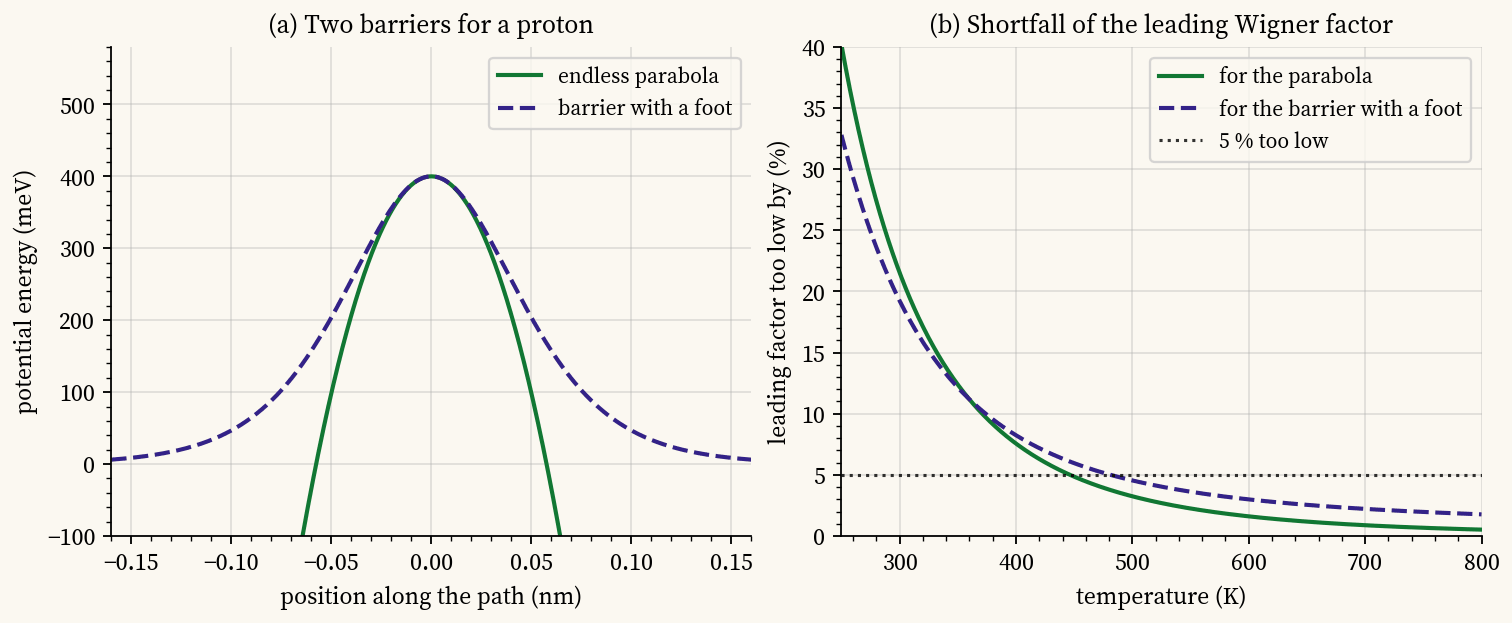

Panel (b), read to about 0.3 percentage points (1 point at 300 K):

| Temperature (K) | Too low, parabola (%) | Too low, barrier with foot (%) |
|---:|---:|---:|
| 300 | 21 | 19 |
| 400 | 7.5 | 8.3 |
| 600 | 1.6 | 3.0 |
| 800 | 0.5 | 1.8 |

The formula under test is the tunnelling correction $1+u^2/24$ to a classical hop rate, with $u=\hbar\omega/(k_BT)$ and $\hbar\omega=100$ meV for the unstable mode. It knows only the curvature at the top, where the barriers in panel (a) coincide, so it gives both the same number. The references are full thermal averages over transmission in one dimension, without friction and with a continuous range of arriving energies.

Doubling the temperature from 300 to 600 K cuts the parabola's error about thirteenfold, but the other only about sixfold. The columns also change order, at the crossing in panel (b). Compared with the parabola, the footed barrier transmits slightly more near the top but less deep below it. Below the crossing, the deep loss outweighs the gain, and the formula falls less short; above it, the gain wins, and the footed barrier sets the limit.

For a 5% tolerance, follow the dashed curve to the dotted line: the simple formula serves both shapes from just below 500 K up to at least 800 K.